LOGARITHMIC RETENTION OF AN ANNEALABLE INDEX TRIM

1. Model and statement

A waveguide core of deposited amorphous silicon carries a trim, an index change Δn written through hydrogen-related defects. The model treats these defects as independent. A defect with activation energy E anneals by a first-order step at the rate

r(E) = ν exp(−E/θ),  θ = k_B T,

where ν is the attempt rate, common to all defects, and T is the constant holding temperature. An annealed defect loses its share of the index change and does not form again. The shares add, and Δn is counted positive. Let g(E) dE be the part of the fresh trim that belongs to activation energies between E and E + dE, so that g ≥ 0 has the unit of an inverse energy and vanishes for E < 0. The hold begins at t = 0 with the trim Δn(0) = ∫ g dE, taken as finite. The expected trim after a time t is then

Δn(t) = ∫ g(E) exp[−νt exp(−E/θ)] dE.   (1)

Two energies organise the result:

E_d(t) = θ ln(νt),  E_c(t) = E_d(t) + γθ,   (2)

with Euler's constant γ = lim (1 + 1/2 + … + 1/n − ln n) for n → ∞. At E = E_d the mean lifetime 1/r equals t. The retention law reads

Δn(t) ≈ ∫ g(E) dE, taken from E_c(t) to ∞.   (3)

If the lower limit is replaced by E_d, the integral grows by at most γθ g_max, where g_max is the largest value of g. This gives the simpler form of the law, in which all defects below E_d are gone and all defects above it remain.

For a flat density, g = g₀ between E_L and E_U and zero elsewhere, equation (3) becomes

Δn(t) ≈ g₀ [E_U − θ ln(νt) − γθ],   (4)

as long as E_c lies between the edges and far from both on the scale of θ. The trim falls linearly in ln t with the slope −g₀θ. Using E_d in place of E_c shifts the line by the constant γg₀θ and leaves its slope unchanged.

The two derivations below obtain (3) and (4) with explicit error bounds. The first averages over the random lifetimes of single defects at one fixed time. The second follows the loss rate through time, starting from the spectrum of annealing rates.

2. First derivation: a random threshold on the energy axis

Step 1. Lifetimes. A first-order process with constant rate r has an exponentially distributed lifetime τ of mean 1/r. The product X = rτ therefore has the probability density exp(−x) for x > 0, whatever the value of E. The lifetime of a defect is

τ = (X/ν) exp(E/θ).

The defect survives to time t if τ > t. Taking logarithms, this condition is

E > ε,  ε = θ ln(νt) − θ ln X.   (5)

For a given X, survival is a sharp cut on the energy axis. The randomness of the annealing event has moved into the position ε of the cut.

Step 2. The trim as an average. Let G(ε) be the integral of g from ε to ∞. Averaging (5) over X and summing over the defects gives

Δn(t) = ⟨G(ε)⟩.   (6)

The order of sum and average may be exchanged because all terms are nonnegative.

Step 3. Mean and variance of the threshold. The moments of X are

⟨X^s⟩ = ∫ x^s exp(−x) dx = Γ(1 + s),  with x from 0 to ∞ and s > −1.

Since X^s = exp(s ln X), the function ln Γ(1 + s) generates the cumulants of ln X. Its first derivative at s = 0 is −γ and its second derivative there is 1 + 1/4 + 1/9 + … = π²/6. Hence

⟨ε⟩ = θ ln(νt) + γθ = E_c,  ⟨(ε − E_c)²⟩ = π²θ²/6.   (7)

The energy E_c is thus the mean position of the cut. The width of the cut is set by θ and does not change with time.

Step 4. A slowly varying density. Let g satisfy |g(E) − g(E′)| ≤ M |E − E′| for all energies, with a constant M. Since G′ = −g,

G(ε) = G(E_c) − g(E_c)(ε − E_c) + R,  |R| ≤ M(ε − E_c)²/2.

The linear term averages to zero by (7). What remains is

|Δn(t) − G(E_c)| ≤ π²Mθ²/12.   (8)

This is law (3) with its error bound. A broad density is one for which Mθ² is small compared with the surviving trim.

Step 5. The flat density. The box from E_L to E_U has jumps, so no finite M exists and (6) is evaluated directly. For the box,

G(ε) = g₀(E_U − ε) + g₀(ε − E_U)₊ − g₀(E_L − ε)₊,

where (y)₊ equals y for y > 0 and zero otherwise. The second term restores G = 0 above the box. The third restores G = g₀(E_U − E_L) below it. Averaging the first term gives g₀(E_U − E_c) without any approximation.

For the other two terms define

u_L = νt exp(−E_L/θ),  u_U = νt exp(−E_U/θ).

The condition ε > E_U is the same as X < u_U, and then ε − E_U = θ ln(u_U/X). The condition ε < E_L is the same as X > u_L, and then E_L − ε = θ ln(X/u_L). Therefore

Δn(t) = g₀(E_U − E_c) + g₀θ A_U − g₀θ A_L,   (9)

A_U = ∫ ln(u_U/x) exp(−x) dx, x from 0 to u_U,

A_L = ∫ ln(x/u_L) exp(−x) dx, x from u_L to ∞.

In A_U the exponential is at most 1, and the integral of ln(u_U/x) over the range is u_U. In A_L the inequality ln y ≤ y − 1 leaves the integral of (x − u_L) exp(−x)/u_L, which is exp(−u_L)/u_L. Hence

0 ≤ A_U ≤ u_U,  0 ≤ A_L ≤ exp(−u_L)/u_L.   (10)

When u_U ≪ 1 ≪ u_L, both corrections are small compared with 1, and (9) becomes the logarithmic law (4). This completes the first derivation.

3. Second derivation: the loss rate and its time integral

Step 1. The rate spectrum. Begin again with the flat density, now sorted by annealing rate. From E = θ ln(ν/r) follows |dE| = θ dr/r, so the part of the fresh trim with rates between r and r + dr is

g₀θ dr/r,  r_U < r < r_L,

with r_L = ν exp(−E_L/θ) the fastest rate and r_U = ν exp(−E_U/θ) the slowest. A density that is flat in energy is inversely proportional to the rate.

Step 2. The loss rate. After a time t the part with rate r has shrunk by exp(−rt) and is being lost at r times its remaining amount. The factor r cancels the 1/r of the spectrum:

−dΔn/dt = g₀θ ∫ exp(−rt) dr = g₀θ [exp(−r_U t) − exp(−r_L t)]/t,   (11)

with r from r_U to r_L. For 1/r_L ≪ t ≪ 1/r_U the bracket is close to 1. Then −dΔn/dt ≈ g₀θ/t, or

dΔn/d(ln t) ≈ −g₀θ.

The slope of the law follows from the cancellation in (11) alone. Its constant is obtained here by integrating (11) from t = 0.

Step 3. Integration from the fresh trim. Define for z > 0

K(z) = ∫ [1 − exp(−s)]/s ds, s from 0 to z,

J(z) = ∫ exp(−s)/s ds, s from z to ∞.

Integrating (11) from 0 to t gives

Δn(0) − Δn(t) = g₀θ [K(r_L t) − K(r_U t)].   (12)

Step 4. The constant in K. Expanding the quotient as a finite geometric sum gives

∫ [1 − (1 − v)^n]/v dv = 1 + 1/2 + … + 1/n, v from 0 to 1.

Put v = s/n and subtract ln n, the integral of 1/s from 1 to n. The result is

∫ [1 − (1 − s/n)^n]/s ds (s from 0 to 1) − ∫ (1 − s/n)^n/s ds (s from 1 to n) = 1 + 1/2 + … + 1/n − ln n.

As n → ∞, (1 − s/n)^n tends to exp(−s). The first integrand is at most 1 and the second is at most exp(−s)/s, so the limits may be taken inside the integrals by dominated convergence. The left side tends to K(1) − J(1) and the right side to γ. Thus K(1) − J(1) = γ. Splitting the integral for K(z) at s = 1 then yields

K(z) = ln z + γ + J(z),  z > 0.   (13)

Step 5. The flat law. Insert (13) for K(r_L t) into (12), with Δn(0) = g₀(E_U − E_L) and θ ln(r_L t) = θ ln(νt) − E_L. The edge E_L cancels in the leading part:

Δn(t) = g₀[E_U − θ ln(νt) − γθ] + g₀θ [K(r_U t) − J(r_L t)].   (14)

Since [1 − exp(−s)]/s ≤ 1, K(r_U t) ≤ r_U t. Since 1/s ≤ 1/z in the range of J(z), J(r_L t) ≤ exp(−r_L t)/(r_L t). Both are small compared with 1 when r_U t ≪ 1 ≪ r_L t, and (4) follows.

Step 6. From one box to a varying density. Applying (13) to K(r_U t) as well turns (14) into a difference of two edge terms:

Δn(t) = g₀[S(E_U) − S(E_L)],  S(E) = θ J(νt exp(−E/θ)).   (15)

Now let g be a staircase with the value g_j between the edges e_(j−1) and e_j, for j from 1 to m. The defects are independent, so the boxes add:

Δn(t) = Σ g_j [S(e_j) − S(e_(j−1))].

Write u = νt exp(−e/θ) for an edge e. Above E_c, equation (13) gives S(e) = e − E_c + θK(u), with K(u) ≤ u. Below E_c, S(e) = θJ(u), with J(u) ≤ exp(−u)/u. For edges far from E_c on the scale of θ, S(e) therefore reduces to (e − E_c)₊. Each box contributes g_j times the length of its part above E_c, and the sum is

Δn(t) ≈ ∫ g(E) dE from E_c to ∞.

This is (3) for staircase densities. The error is at most the sum, over all edges, of the jump height of g times θu for an edge above E_c, or times θ exp(−u)/u for an edge below it.

4. What each route assumes

Both routes share the physical premises of Section 1: independent defects, first-order annealing without re-formation, one attempt rate, a constant temperature, additive index shares and a hold that starts from the full density g. They differ in what they ask of the density and of the time.

The first route uses the exponential distribution of single lifetimes and the first two cumulants of ln X. For a varying density it needs a bound M on the slope of g, and (8) then holds at every t > 0. It places no condition on the position of E_c, although the bound is useful when π²Mθ²/12 is small compared with the surviving trim. For the box it needs u_U ≪ 1 ≪ u_L.

The second route uses the deterministic rate equation of each part of the spectrum and the known trim at t = 0. It needs a density that is constant within each box. Its time window is 1/r_L ≪ t ≪ 1/r_U for a single box, and for a staircase every edge must lie far from E_c on the scale of θ. It makes no use of a bound on the slope of g.

The first route also shows what happens when the premise of one attempt rate is relaxed. Let ν vary from defect to defect, independently of E, with a finite mean of ln ν. The threshold in (5) keeps its form, and the average of the linear term g₀(E_U − ε) depends on ν through ⟨ln ν⟩ alone. If the edge corrections, averaged over ν, remain small, the flat law keeps the slope −g₀θ, with ln ν replaced by ⟨ln ν⟩.

5. A ring resonator under hold

Take a model ring with an assumed attempt rate ν = 10¹³ 1/s and an assumed flat density between E_L = 0.9 eV and E_U = 1.9 eV. The assumed fresh trim is Δn(0) = 0.004. The ring is held at 350 K, where θ = 30.2 meV. All results in this section belong to this model.

The law (4) and a numerical integration of (1) give:

t = 10⁴ s: E_c = 1.20 eV; Δn = 0.0028079 from the law, 0.0028079 from the integral.

t = 10⁶ s: E_c = 1.34 eV; Δn = 0.0022524 from the law, 0.0022524 from the integral.

t = 10⁸ s: E_c = 1.48 eV; Δn = 0.0016968 from the law, 0.0016968 from the integral.

Over this interval the smallest u_L is 1.10 × 10⁴ and the largest u_U is 4.38 × 10⁻⁷, so the condition u_U ≪ 1 ≪ u_L is met. Each factor of ten in time costs the same index change, g₀θ ln 10 = 2.78 × 10⁻⁴.

The law (4) is compared with the numerical integral of (1) over a wider range of hold times t, for the same flat density and attempt rate at 350 K. The two curves coincide between the marked times 1/r_L = 0.91 s and 1/r_U = 2.3 × 10¹⁴ s, except close to these ends. At much shorter times the integral levels off at the fresh trim while the law rises above it, and at much longer times the integral goes to zero while the law turns negative.

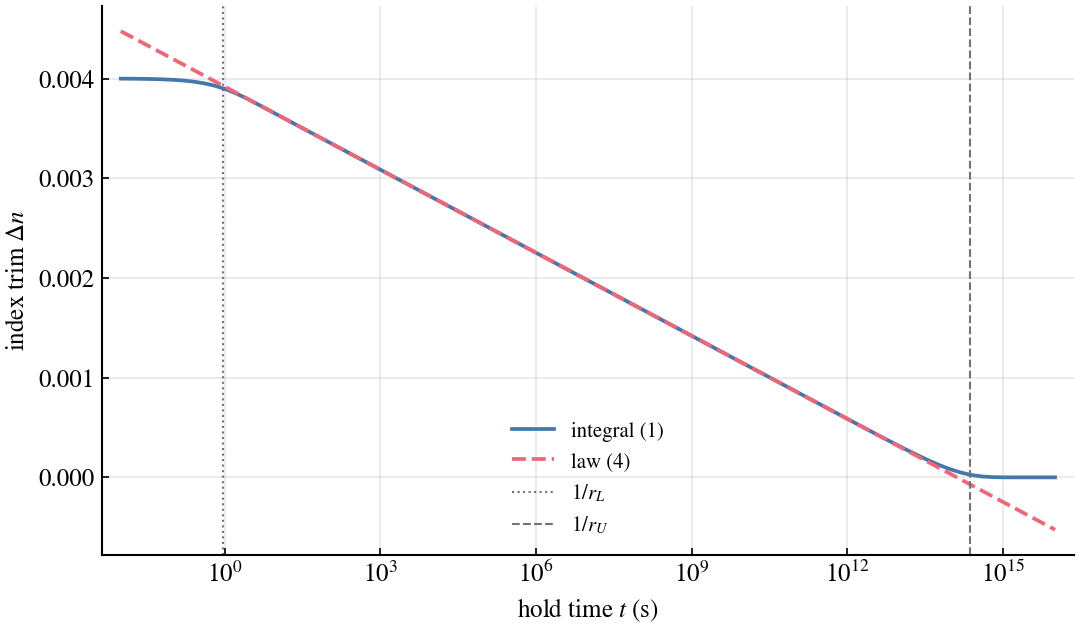

The resonance condition of the ring is mλ = L n_eff, with mode number m and a fixed circumference L, trimmed along its full length. Let κ be the derivative of n_eff with respect to the core index at fixed wavelength, and let n_g = n_eff − λ ∂n_eff/∂λ be the group index. Differentiating the resonance condition at fixed m gives

dλ = (λκ/n_g) dn.

With assumed values κ = 0.9 and n_g = 4, a resonance near 1550 nm moves to shorter wavelength by 96.9 pm per factor of ten in time.

6. An anneal before the hold

An anneal at a higher temperature T_a for a time t_a removes the defects that would otherwise drift first. Let θ_a = k_B T_a, and let g and ν be the same at both temperatures. The exponents of successive first-order stages add, so the index change lost during the later hold of length t is

δ = ∫ g exp(−a) [1 − exp(−u)] dE,

a = νt_a exp(−E/θ_a),  u = νt exp(−E/θ).

Use 1 − exp(−u) ≤ u and g ≤ g₀, and extend the integral to all E. With q = T_a/T, u = νt [a/(νt_a)]^q and |dE| = θ_a da/a. The remaining integral of a^(q−1) exp(−a) over a from 0 to ∞ is Γ(q), and

δ ≤ g₀θ_a Γ(q) t/t_p,  t_p = (νt_a)^q/ν.   (16)

At t = t_p the energy E_d of the hold equals that of the anneal. For Γ(q) t ≪ t_p the loss is bounded by a small multiple of g₀θ_a, and this bound grows linearly in t.

For an anneal of the model ring at 450 K for 3600 s, t_p = 1.93 × 10⁸ s. The anneal leaves Δn = 0.00160. A following hold of 10⁶ s at 350 K then removes at most 7.21 × 10⁻⁷ by (16), and 7.18 × 10⁻⁷ by numerical integration. Without the anneal, the same hold removes 0.00175 from the fresh trim. The anneal itself removes 0.00240, so the smaller drift is paid for with index change given up before the hold begins.